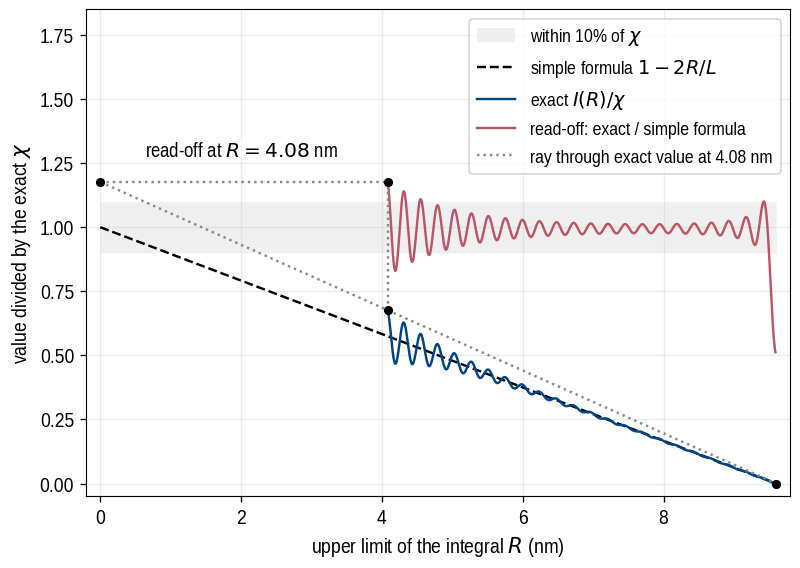

Exact hard rods on a ring: 80 rods, mean spacing $d=0.24$ nm, packing fraction 0.85, circumference $L=19.2$ nm. $I(R)=1+\frac{2}{d}\int_0^R(g-1)\,dx$, with $g$ the fixed-$N$ pair correlation function. Dividing by $1-2R/L$ should return $\chi=\rho kT\kappa_T$, the reduced compressibility (number density $\rho=1/d$).

The blue curve settles onto the dashed line and stays there to the end. The salmon curve, the ratio of the two, calms down as well, then swings up and dives just before 9.6 nm. Why there, where the structure has had the longest distance to decay?

Both curves reach zero at $L/2$, so the ratio becomes 0/0. Fixed $N$ forces $I(L/2)=0$, so $I(R)$ is also the integral of what remains:

$$I(R)=\frac{2}{d}\int_R^{L/2}(1-g)\,dx .$$

Divide by $\chi(1-2R/L)$ and the ratio is exactly the mean of $1-g$ between $R$ and $L/2$, in units of $\chi/N$, the expected depth of the tail. The salmon curve is therefore an average over a shrinking window. Near the right edge the window is shorter than one spacing, and the ripple in $g$ no longer averages out.

Quick test. The curve ends near 0.5, so at mid-ring $1-g$ is only about half the expected depth. Suppose the leftover ripple is a cosine of period $d$ and amplitude 0.5 in these units, with a crest of $g$ at mid-ring (the 40th neighbour sits on average at $40\times0.24=9.6$ nm). For a window of width $w$,

$$\text{ratio}\approx1-0.5\,\frac{\sin\theta}{\theta},\qquad \theta=\frac{2\pi w}{d}.$$

The lowest value of $\sin\theta/\theta$ is $-0.217$, at $\theta=4.49$. That puts a last maximum of $1+0.5\times0.217\approx1.11$ at $w=4.49\times0.24/6.28=0.17$ nm, i.e. $R\approx9.43$ nm. Checked against the last salmon hump and the top edge of the grey band: position right, height right to about 0.01. One number taken from the endpoint gives the hump too.

The left side fails for a different reason. There the window is many spacings wide, but the ripple at its inner edge is still large. The dotted ray shows the cost of stopping at 4.08 nm: follow it back to the vertical axis and compare with 1.

**Working range, single $R$, 10% tolerance:** about 4.7 to 9.4 nm, or roughly 20 to 39 spacings. For a tighter reading, use the narrowest stretch of the salmon curve, well short of the end.

The lower limit belongs to this packing; denser rods keep their ripple longer. For the upper limit, the rule to carry over is to leave at least a full spacing between $R$ and $L/2$, and more if the mid-ring ripple is stronger than here.